# Where does the walker stop gaining weight?

In diffusion Monte Carlo, a ground state is sampled by "walkers", points that move in imaginary time $\tau$ and carry a weight $w$. Follow one of them on a line, in the model potential $V=\tfrac12x^2+0.1x^4$ (atomic units, unit mass). It starts at $x=2$ bohr and is guided by a trial function $\psi_T=e^{-ax^2/2}$, which gives it the drift velocity $v=-ax$. The random steps of a real simulation are switched off here, so only the drift moves it.

On the way, its weight changes according to

$$\frac{dw}{d\tau}=-(E_L-E_T)\,w,\qquad E_L=V-\frac{\psi_T''}{2\psi_T},$$

where $E_L$ is the local energy at the walker's position and $E_T=0.6$ hartree is a fixed reference. Each curve belongs to one choice of $a$.

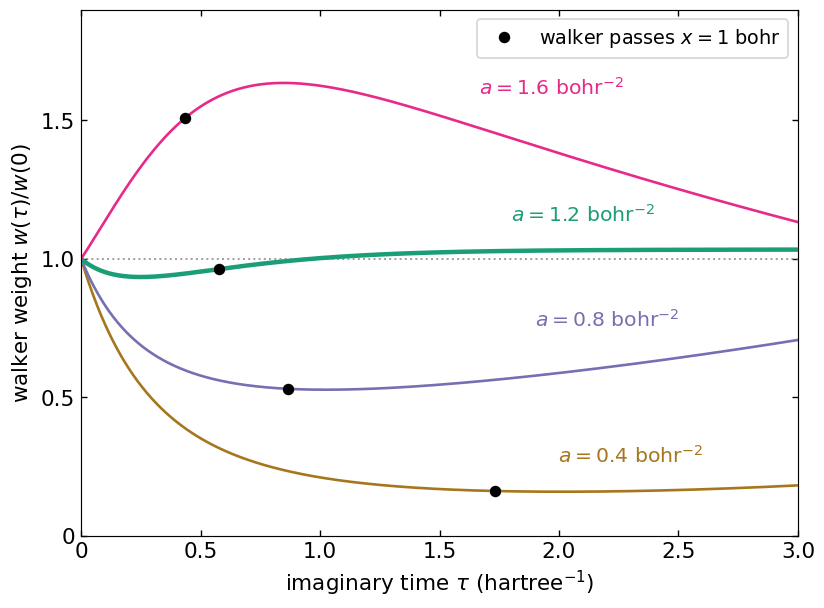

**Question.** Follow the magenta walker. Roughly where is it when its local energy equals $E_T$?

- **A.** $x=1$ bohr
- **B.** $x=0.5$ bohr
- **C.** $x=0.25$ bohr
- **D.** $x=0$

## Answer: B

When $E_L=E_T$, the weight is momentarily constant, so look for the summit of the magenta curve. The black dot on that curve supplies the clock. Because the speed is proportional to $x$, equal times divide the distance from the centre by equal factors. The walker needs the time up to the dot to go from 2 to 1 bohr, and the summit lies at about twice that time. The distance has therefore halved twice.

The formula agrees. For $a=1.6$ bohr$^{-2}$,

$$E_L=V+0.8-1.28x^2,$$

and at $x=0.5$ bohr this is $0.131+0.8-0.32=0.611$ hartree, close to $E_T$.

**Why the others fail**

- **A** is the position at the dot. The curve is still climbing there, so $E_L$ is below $E_T$.
- **C** needs a third halving. By then the magenta curve is already falling, so $E_L$ is above $E_T$.
- **D** would follow if the walker kept a constant speed: one bohr up to the dot, another bohr in the same time again. But it slows down as it approaches the centre, and under drift alone it never quite arrives.

**What happened to the walker?** It gained weight high on the potential wall and lost weight near the bottom of the well. At $x=2$ bohr, $V$ is 3.6 hartree, but the kinetic term of this narrow trial function is $-4.32$ hartree, which leaves $E_L=-0.72$ hartree. At the centre $V=0$, yet the curvature of $\psi_T$ alone gives $E_L=a/2=0.8$ hartree, above $E_T$. The weight responds to the local energy, and the potential is only one part of it.